# Zero-dispersion frequency of a silicon nitride model from index readings

Four refractive-index readings in the transparency window of a model silicon nitride are given. They determine the frequency at which the material group-velocity dispersion vanishes, and their errors determine how well that frequency is known.

## The readings

The values below are made for this exercise and rounded to four decimals, as data are. Wavelengths $\lambda$ are vacuum wavelengths and are taken as free of error. The index is that of the bulk material, with no waveguide contribution.

| Label | Wavelength (nm) | Index |
|---|---|---|
| $n_+$ | 800 | 2.0233 |
| $n_r$ | 1600 | 1.9945 |
| $n_-$ | 3200 | 1.9398 |
| $n_x$ | 2400 | 1.9705 |

Each reading has an independent error of zero mean and standard deviation $\sigma$ = 0.0001, rounding included.

**Task.** Use the first three readings to find the three parameters of the index model, the zero-dispersion frequency $\omega_0$ and their standard deviations. Then test the model on the fourth reading.

## The index model

Take one electronic resonance at $\omega_e$ and one Si–N vibrational resonance at $\omega_v$, both without damping in the window:

$$n^2 = 1+\frac{S_e\,\omega_e^2}{\omega_e^2-\omega^2}+\frac{S_v\,\omega_v^2}{\omega_v^2-\omega^2},\qquad S_e,S_v>0 .$$

Here $\omega = 2\pi c/\lambda$ is the angular frequency. For $\omega_v\ll\omega\ll\omega_e$, expand to first order in $\omega^2/\omega_e^2$ and in $\omega_v^2/\omega^2$:

$$n^2\approx 1+S_e+S_e\frac{\omega^2}{\omega_e^2}-S_v\frac{\omega_v^2}{\omega^2}.$$

The square root, to the same order, is

$$n(\omega)=n_0+a\omega^2-\frac{b}{\omega^2},$$

$$n_0=\sqrt{1+S_e},\qquad a=\frac{S_e}{2n_0\omega_e^2},\qquad b=\frac{S_v\omega_v^2}{2n_0}.$$

Both $a$ and $b$ are positive. This three-term form is the model used from here on.

## Where the dispersion vanishes

The wavenumber in the material is $k=\omega n/c$, and the group-velocity dispersion is $\beta_2=d^2k/d\omega^2$. With

$$ck=n_0\omega+a\omega^3-\frac{b}{\omega},$$

two derivatives give

$$c\beta_2=6a\omega-\frac{2b}{\omega^3}=\frac{6a}{\omega^3}\left(\omega^4-\frac{b}{3a}\right).$$

The one positive zero is

$$\boxed{\;\omega_0=\left(\frac{b}{3a}\right)^{1/4}\;}$$

Below $\omega_0$ the dispersion is anomalous ($\beta_2<0$), and above it the dispersion is normal ($\beta_2>0$).

Two consequences help to avoid mistakes:

- The group index $n_g=c\,dk/d\omega=n_0+3a\omega^2+b/\omega^2$ has its minimum at $\omega_0$, because $dn_g/d\omega=c\beta_2$. The minimum value is $n_0+2\sqrt{3ab}$.
- The inflection of $n$ plotted against $\omega$ is a different point. There $2a-6b/\omega^4=0$, so $\omega=(3b/a)^{1/4}=\omega_0\sqrt{3}$. Plotted against $\lambda$, the index does have its inflection at $\lambda_0=2\pi c/\omega_0$.

## Solving for the parameters

Let $\omega_r$ be the frequency of the reading $n_r$. The first three wavelengths form a geometric progression with ratio 2, so the squared frequencies are $s\omega_r^2$, $\omega_r^2$ and $\omega_r^2/s$ with $s=4$. Define the dimensionless parameters

$$A=a\omega_r^2,\qquad B=\frac{b}{\omega_r^2}.$$

The model then reads

$$n_+=n_0+sA-\frac{B}{s},\qquad n_r=n_0+A-B,\qquad n_-=n_0+\frac{A}{s}-sB .$$

Differences remove $n_0$:

$$n_+-n_r=(s-1)\left(A+\frac{B}{s}\right),\qquad n_r-n_-=(s-1)\left(\frac{A}{s}+B\right).$$

Two combinations of these differences separate $A$ from $B$:

$$P=s(n_r-n_-)-(n_+-n_r)=\frac{K}{s}B,$$

$$Q=s(n_+-n_r)-(n_r-n_-)=\frac{K}{s}A,$$

with $K=(s-1)(s^2-1)$. Hence

$$A=\frac{sQ}{K},\qquad B=\frac{sP}{K},\qquad n_0=n_r-A+B,$$

$$\frac{\omega_0}{\omega_r}=\left(\frac{B/A}{3}\right)^{1/4}=\left(\frac{P}{3Q}\right)^{1/4}.$$

The factor $K/s$ cancels in the last line, so $\omega_0$ follows from the ratio of the two combinations.

The readings give $P$ = 0.190 and $Q$ = 0.0605. Both are positive, as the model requires. The inferred parameters are:

- $n_0$ = 2.0060
- $A$ = 0.00538, so $a$ = 3.88 × 10⁻³³ s²
- $B$ = 0.0169, so $b$ = 2.34 × 10²⁸ s⁻²
- $\omega_0/\omega_r$ = 1.0115, so $\omega_0$ = 1.191 × 10¹⁵ rad/s
- $\lambda_0$ = 1581.8 nm

The minimum group index that follows from them is 2.0390.

## How reading errors carry through

### Errors of the parameters

Write $P$ and $Q$ in terms of the readings:

$$P=(s+1)n_r-s\,n_--n_+,\qquad Q=s\,n_++n_--(s+1)n_r .$$

For independent errors of standard deviation $\sigma$, the variances are sums of squared coefficients and the covariance is the sum of their products:

$$\operatorname{var}P=\operatorname{var}Q=2(s^2+s+1)\,\sigma^2,$$

$$\operatorname{cov}(P,Q)=-(s^2+4s+1)\,\sigma^2 .$$

The two combinations have equal absolute errors. Their correlation coefficient is −0.79, and it is also that of $A$ and $B$, which are proportional to $Q$ and $P$ with the same positive factor.

The relative standard deviations are $\sqrt{\operatorname{var}Q}/Q$ for $a$ and $\sqrt{\operatorname{var}P}/P$ for $b$. They come to 1.1 % and 0.34 %. The electronic parameter is the less certain one here because $Q<P$.

For the constant term, substitution gives

$$n_0=n_r+\frac{s}{(s-1)^2}\,(2n_r-n_+-n_-),$$

$$\sigma_{n_0}=\sigma\sqrt{\left(1+\frac{2s}{(s-1)^2}\right)^2+\frac{2s^2}{(s-1)^4}},$$

which is 2.0 × 10⁻⁴.

### Error of the zero-dispersion frequency

Take the logarithm of the result for $\omega_0$ and keep first order in the errors:

$$\frac{\delta\omega_0}{\omega_0}=\frac14\left(\frac{\delta P}{P}-\frac{\delta Q}{Q}\right).$$

The variance of this difference contains minus twice the covariance term:

$$\left(\frac{\sigma_{\omega_0}}{\omega_0}\right)^2=\left(\frac{\sigma}{4}\right)^2\left[2(s^2+s+1)\left(\frac1{P^2}+\frac1{Q^2}\right)+\frac{2(s^2+4s+1)}{PQ}\right].$$

The result is 0.34 %. Since $\lambda_0\propto1/\omega_0$, the wavelength has the same relative error to first order:

**$\lambda_0$ = 1581.8 ± 5.4 nm** (one standard deviation).

If the errors of $a$ and $b$ were combined as though independent, the result would be 0.28 %. That is too small: the negative covariance makes the last term in the bracket positive.

### Which reading matters most

Insert $\delta P$ and $\delta Q$ and collect the coefficient of each reading:

$$\frac{\delta\omega_0}{\omega_0}=\frac14\left[-\left(\frac1P+\frac sQ\right)\delta n_++(s+1)\left(\frac1P+\frac1Q\right)\delta n_r-\left(\frac sP+\frac1Q\right)\delta n_-\right].$$

The three coefficients add to zero. The outer two are negative, so the coefficient of the middle reading equals the other two together in magnitude. An error in $n_r$ therefore shifts $\omega_0$ more than an equal error in either outer reading.

### Errors shared by all readings

Suppose a calibration fault replaces every $n$ by $\alpha+\gamma n$, with constants $\alpha$ and $\gamma>0$. The coefficients in $P$ add to zero, and so do those in $Q$, so $\alpha$ drops out. Both combinations acquire the factor $\gamma$, which cancels in $P/Q$. Thus $\omega_0$ is unchanged, although $a$ and $b$ are each multiplied by $\gamma$.

### A strict bound for rounding alone

Now suppose that rounding is the sole error. Each reading is then off by at most $h$ = 0.00005. While $P$ and $Q$ are positive, $P/Q$ rises with $n_r$ and falls with $n_+$ and $n_-$. Its extremes therefore occur when $n_r$ is shifted one way by $h$ and the outer readings the other way:

$$\frac{P-2(s+1)h}{3[Q+2(s+1)h]}\le\left(\frac{\omega_0}{\omega_r}\right)^4\le\frac{P+2(s+1)h}{3[Q-2(s+1)h]}.$$

This confines $\lambda_0$ to the interval from 1577.5 nm to 1586.1 nm. The bound uses no linearisation.

## Testing the model on the fourth reading

The three parameters reproduce the first three readings exactly, so these leave no residual. The reading $n_x$ provides one. Let $y=\omega^2/\omega_r^2$, which is $y_x=(\lambda_r/\lambda_x)^2$ for this reading. The prediction is

$$n_{\rm pred}=n_0+Ay_x-\frac{B}{y_x}.$$

Its error comes from the same three readings. Since $yn=n_0y+Ay^2-B$ is quadratic in $y$, Lagrange interpolation through $y_j=s,\,1,\,1/s$ gives

$$n_{\rm pred}=\sum_j w_jn_j,\qquad w_j=\frac{y_j}{y_x}\prod_{i\ne j}\frac{y_x-y_i}{y_j-y_i}.$$

The difference $n_x-n_{\rm pred}$ therefore has standard deviation $\sigma\sqrt{1+\sum_jw_j^2}$.

The prediction is 1.97040. The difference is 9.9 × 10⁻⁵, with a standard deviation of 1.3 × 10⁻⁴. It lies within one standard deviation, so this reading gives no reason to reject the three-term model.

The test compares $n_x$ with the curve fixed by the other three readings, which is plotted here against frequency together with the group index $n_g$, both for the inferred $n_0$, $a$ and $b$. On this scale all four readings lie on the curve of $n$. The index rises throughout the window, while $n_g$ passes through its minimum at $\omega_0$ = 1.191 × 10¹⁵ rad/s, where the dispersion vanishes.

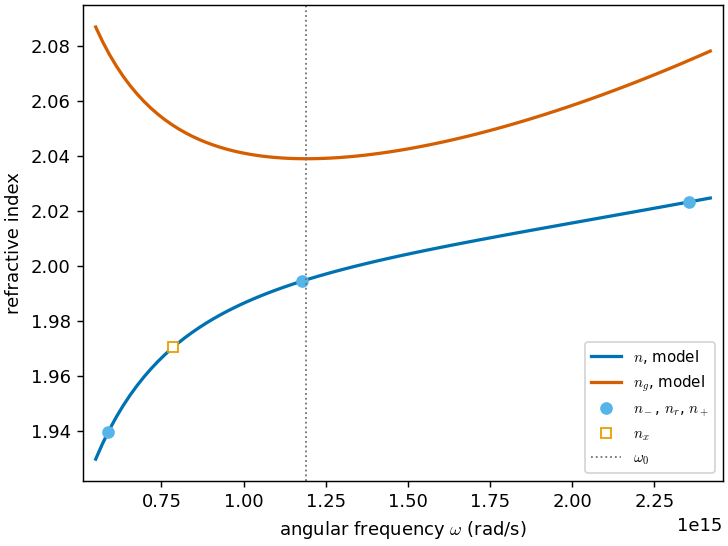

## Is the middle wavelength on the anomalous side?

At $\omega_r$, with $a=A/\omega_r^2$, $b=B\omega_r^2$ and the solutions for $A$ and $B$ inserted, the dispersion is

$$\beta_2(\omega_r)=\frac{2s}{K c\,\omega_r}(3Q-P).$$

Its error follows from the variances and the covariance above:

$$\operatorname{var}(3Q-P)=9\operatorname{var}Q+\operatorname{var}P-6\operatorname{cov}(P,Q).$$

The result is $\beta_2$ = −4.28 × 10⁻²⁷ s²/m with a standard deviation of 1.3 × 10⁻²⁷ s²/m. The value is negative by more than three standard deviations. At 1600 nm the model material is thus on the anomalous side, in agreement with $\omega_r<\omega_0$. The rounding interval, which lies wholly below 1600 nm, gives the same sign.

The relative error of $\beta_2$ at this wavelength is 29 %, far larger than that of $\omega_0$, because the two terms of the difference in $\beta_2(\omega_r)$ nearly cancel close to the zero.